# Scaling the valley splitting of a thin slab

An electron in silicon confined along [001] has two equivalent valleys to choose from, at $+k_0$ and $-k_0$. Hard walls mix them and split the lowest level in two. Take a model slab of $N$ atomic planes, with one orbital per plane and hopping to first and second neighbours, fitted to silicon's valley position and mass.

Two things set the splitting. The first is how strongly each wall mixes the valleys, which follows the squared slope of the electron's smooth envelope there. For an envelope $\sqrt{2/W}\,\sin(\pi z/W)$ this goes as $1/W^3$, and the effective width $W$ is $N+2$ plane spacings. The second is interference between the two walls, which gives a factor $|\sin[(N+2)\phi_0]|$. Here $\phi_0 = 0.598\,\pi$ is the valley's phase step per plane, with the sign of every second orbital reversed.

This suggests how to plot the results: multiply each splitting by $(N+2)^3$, and keep only the fractional part of $(N+2)\phi_0/\pi$, since $|\sin|$ repeats every $\pi$.

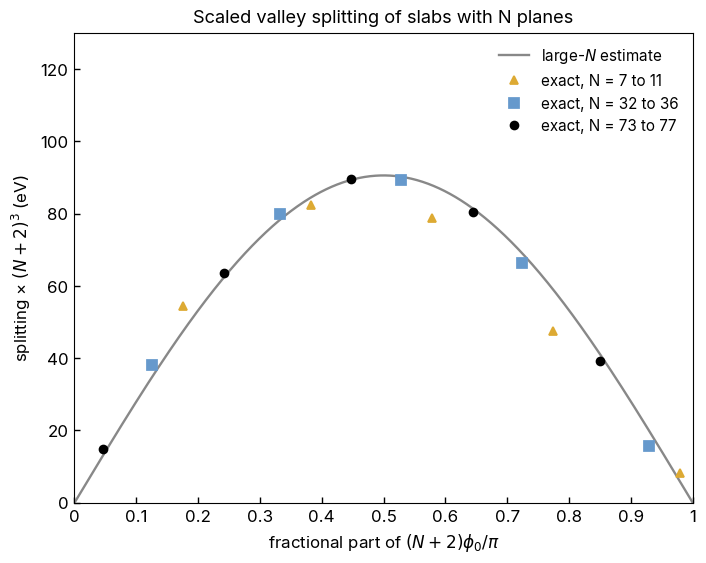

Compare the yellow triangle just right of the centre ($N=9$) with the black circle just left of it ($N=74$). Divide their heights by $11^3$ and $76^3$, and you recover splittings of about 59 meV and 0.20 meV. On the scaled axis, that factor of nearly 300 has shrunk to a gap of about an eighth, mostly because the thin slab falls short of the grey arch. To see interference, stay with the black circles: their slabs are almost equally thick, yet their heights run from 15 to 90 eV.

The collapse improves with thickness. The triangles stray most from the arch, while the black circles nearly follow it. The arch is therefore a law for thick slabs, and its relative error is largest near its feet, where the two walls almost cancel.

**A new case.** None of the points belongs to $N=50$ or $N=51$, but the arch covers both.

- For $N=50$, $52 \times 0.598 = 31.096$. Read the arch at 0.096 and divide by $52^3 = 140\,608$. The splitting is about 0.2 meV.
- For $N=51$, $53 \times 0.598 = 31.694$. Read the arch at 0.694 and divide by $53^3 = 148\,877$. The splitting is about 0.5 meV.

One extra plane makes the slab thicker and more than doubles the splitting. The cube hardly changes in that step; the position under the arch changes a great deal.

These numbers hold for perfectly sharp, hard walls. Real silicon interfaces split the valleys several times less.

**Try it.** You may choose 60, 61 or 62 planes and want the largest splitting. Which do you take, and what splitting do you expect?

*Answer:* 61 planes, with about 0.3 meV. The positions under the arch are 0.076, 0.674 and 0.272.

Timing: a run of the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
